## Diffusion from echo attenuation with shaped gradient pulses

### The Stejskal–Tanner equation

Consider a homogeneous, isotropic liquid at rest, with self-diffusion coefficient $D$. Its spins give a single resonance line, with gyromagnetic ratio $\gamma$ and transverse relaxation time $T_2$. We treat the liquid as unbounded, the static field as uniform and the radio-frequency pulses as ideal and instantaneous. An applied gradient adds $g(t)z$ to the field. In the frame rotating at resonance, the transverse magnetization $m=M_x+iM_y$ obeys the Bloch–Torrey equation

$$\frac{\partial m}{\partial t}=-i\gamma g(t)z\,m-\frac{m}{T_2}+D\nabla^2m .$$

A $\pi/2$ pulse at $t=0$ creates a uniform $m_0$, and a $\pi$ pulse about $x$ at $t_E/2$ replaces $m$ by $m^*$. Define $\tilde m=m$ before the $\pi$ pulse and $\tilde m=m^*$ after it. Then $\tilde m$ is continuous and obeys the same equation with an effective gradient $g_{\rm eff}$, equal to $g$ before the pulse and to $-g$ after it. Substitute

$$\tilde m=m_0A(t)\,e^{-iq(t)z-t/T_2},\qquad q(t)=\gamma\int_0^t g_{\rm eff}(t')\,dt' .$$

The precession terms cancel and leave $\dot A=-Dq^2A$, with $A(0)=1$. If $q(t_E)=0$, the magnetization has the same phase everywhere at $t_E$ and forms an echo of amplitude $S$, with

$$E=\frac{S}{S_0}=e^{-bD},\qquad b=\int_0^{t_E}q(t)^2\,dt. \tag{1}$$

This is the Stejskal–Tanner equation. The unattenuated amplitude $S_0$ contains the factor $e^{-t_E/T_2}$ and is constant at fixed echo time.

### The b-factor of a shaped pair

Apply two identical gradient pulses of duration $\delta$, one on each side of the $\pi$ pulse, with onsets separated by $\Delta\ge\delta$. Write each as $G\,s(u)$, where $G$ is the peak amplitude and $u$, running from 0 to 1, is the time since onset divided by $\delta$. Define

$$a=\int_0^1s(u)\,du,\qquad f(u)=\frac1a\int_0^u s(v)\,dv,\qquad q_0=\gamma Ga\delta .$$

The wavenumber $q$ equals $q_0f$ during the first pulse, $q_0$ for the interval $\Delta-\delta$ between the pulses, and $q_0(1-f)$ during the second. Hence

$$b=q_0^2\left[\Delta-\delta+\delta\int_0^1\left(f^2+(1-f)^2\right)du\right].$$

Since $f^2+(1-f)^2=1-2f(1-f)$,

$$b=(\gamma Ga\delta)^2\,\tau,\qquad \tau=\Delta-\kappa\delta,\qquad \kappa=2\int_0^1f(1-f)\,du. \tag{2}$$

A rectangular pulse has $a=1$ and $f=u$, so $\kappa=1/3$. A half-sine pulse, $s=\sin\pi u$, has $a=2/\pi$ and $f=(1-\cos\pi u)/2$, so $f(1-f)=\tfrac14\sin^2\pi u$ and $\kappa=1/4$. Therefore

$$b_{\rm rect}=\gamma^2G^2\delta^2\left(\Delta-\frac{\delta}{3}\right),\qquad b_{\rm sine}=\frac{\gamma^2G^2\delta^2(4\Delta-\delta)}{\pi^2}. \tag{3}$$

### The data

The readings below were made up for this exercise and rounded as data would be. They represent the $^{13}$C echo of liquid CO$_2$ at 60 bar and constant temperature, under the premises above. Both series have $\delta$ = 4 ms, $\Delta$ = 10 ms and a fixed echo time. Gradients are quoted as $\Gamma=\gamma G/2\pi$, the change of the $^{13}$C Larmor frequency per unit length, so Eq. (3) gives the $b$ columns without a separate value of $\gamma$. The amplitudes are in arbitrary units and have independent Gaussian errors of standard deviation $\sigma$ = 4.

| Rectangular: $\Gamma$ (kHz/mm) | $b$ (s/mm²) | $S$ | Half-sine: $\Gamma$ (kHz/mm) | $b$ (s/mm²) | $S$ |
|---|---|---|---|---|---|
| 0.5 | 1.37 | 984 | 0.8 | 1.47 | 975 |
| 1.0 | 5.47 | 921 | 1.6 | 5.90 | 924 |
| 2.0 | 21.90 | 733 | 3.2 | 23.59 | 711 |
| 3.0 | 49.27 | 498 | 4.8 | 53.08 | 463 |
| 4.0 | 87.59 | 284 | 6.4 | 94.37 | 262 |
| 5.0 | 136.86 | 143 | 8.0 | 147.46 | 120 |

The gradient scale has a standard uncertainty of 0.5 %, and those of $\delta$ and $\Delta$ are 0.01 ms and 0.01 ms. These three errors are mutually independent and common to all readings. The problem is to find $S_0$ and $D$ from each series, to test whether one $D$ describes both, and to give its uncertainty.

### Inversion and propagation of noise

All errors are carried to first order. With $y_i=\ln S_i$ and $c=\ln S_0$, Eq. (1) becomes the straight line $y_i=c-Db_i$. An error $dS_i$ produces $dy_i=dS_i/S_i$, so $y_i$ has variance $1/w_i$, where $w_i=S_i^2/\sigma^2$. We minimize

$$\chi^2=\sum_iw_i\,(y_i-c+Db_i)^2 .$$

Put $W=\sum_i w_i$, let a bar denote a mean weighted with $w_i$, and define $Q=\sum_iw_i(b_i-\bar b)^2$. Setting both derivatives of $\chi^2$ to zero gives

$$D=-\frac1Q\sum_iw_i(b_i-\bar b)\,y_i,\qquad c=\bar y+D\bar b. \tag{4}$$

Errors in the weights enter the minimum conditions multiplied by residuals, and so contribute at second order. The error of $D$ is then $dD=-Q^{-1}\sum_iw_i(b_i-\bar b)\,dy_i$, whose variance is $Q^{-2}\sum_iw_i(b_i-\bar b)^2=1/Q$. The mean $\bar y$ has variance $1/W$ and is uncorrelated with $D$, because $\sum_iw_i(b_i-\bar b)=0$. It follows that

$$\sigma_D^2=\frac1Q,\qquad \sigma_c^2=\frac1W+\frac{\bar b^{\,2}}{Q},\qquad \operatorname{cov}(c,D)=\frac{\bar b}{Q}, \tag{5}$$

and the standard error of $S_0$ is $S_0\sigma_c$. The two series yield:

| Quantity | Rectangular | Half-sine |
|---|---|---|
| $D$ (mm²/s) | 0.01426 ± 0.00011 | 0.01435 ± 0.00011 |
| $S_0$ | 1000.5 ± 2.9 | 999.5 ± 3.0 |
| Correlation coefficient of $c$ and $D$ | 0.56 | 0.55 |
| $\chi^2$ | 2.7 | 4.7 |

Each fit has four degrees of freedom, for which $\chi^2$ has mean 4 and standard deviation $\sqrt8$. Both values lie within one standard deviation of that mean. The two diffusion coefficients differ by 0.56 times the noise error of their difference, $(1/Q_{\rm rect}+1/Q_{\rm sine})^{1/2}$, so they are consistent with a single $D$. Their mean with weights $p_j=Q_j/(Q_{\rm rect}+Q_{\rm sine})$, where $j$ labels the series, is 0.01430 mm²/s. Its noise error is $(Q_{\rm rect}+Q_{\rm sine})^{-1/2}$, or 0.55 %.

### Errors of calibration and pulse shape

If every $b_i$ of a series is multiplied by a factor $\lambda$, Eq. (4) returns $D/\lambda$ and the same $c$. The residuals are unchanged, so $\chi^2$ cannot reveal such an error. Logarithmic differentiation of Eq. (2) gives the effect of errors in the values used to calculate $b$:

$$\frac{dD}{D}=-2\,\frac{d\Gamma}{\Gamma}-\left(2-\frac{\kappa\delta}{\tau}\right)\frac{d\delta}{\delta}-\frac{\Delta}{\tau}\,\frac{d\Delta}{\Delta}. \tag{6}$$

For the mean of the two series, each coefficient is averaged with the weights $p_j$. The gradient scale then contributes 1.0 %, the duration 0.47 % and the separation 0.11 %. Adding these and the noise error in quadrature gives 1.2 %, of which the gradient scale supplies the largest term. The made-up readings thus imply

$D$ = 1.43 × 10⁻⁸ m²/s, with a standard uncertainty of 2 × 10⁻¹⁰ m²/s.

Averaging $n$ independent repetitions divides the noise term by $\sqrt n$ and leaves the other three unchanged, so the relative uncertainty tends to 1.1 %.

A wrong pulse shape also rescales every $b_i$ of a series. Analysing the half-sine readings with the rectangular formula at the same peak amplitude would divide their $D$ by $\pi^2\tau_{\rm rect}/(4\tau_{\rm sine})$ = 2.38. Using the correct area but $\kappa=1/3$ would multiply it by $\tau_{\rm sine}/\tau_{\rm rect}$, an increase of 3.8 %. The second mistake leaves both values of $\chi^2$ as they were, but separates the two series by 4.0 times the noise error of their difference. Because the common gradient scale cancels from the ratio of the two diffusion coefficients, comparing the series tests the shape dependence of Eq. (2) independently of that calibration.

The plot below shows the echo amplitudes on a logarithmic scale against $b$, for $\delta$ = 4 ms and $\Delta$ = 10 ms. When each pulse shape is given its own $b$ from Eq. (3), both series follow one straight line, drawn with the mean $D$ = 0.01430 mm²/s. Plotted against the $b$ of the rectangular formula, the half-sine readings still lie on a straight line with the same intercept, but its slope is smaller in magnitude by a factor of 2.38, so the mistake shows only in the comparison with the other series.

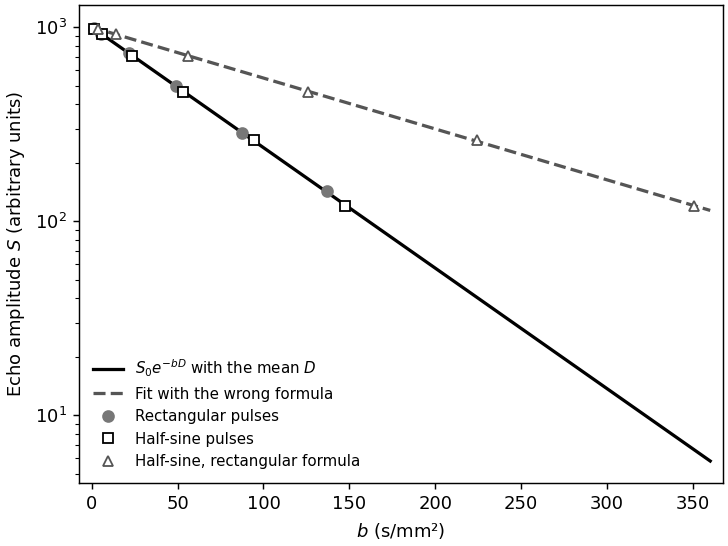

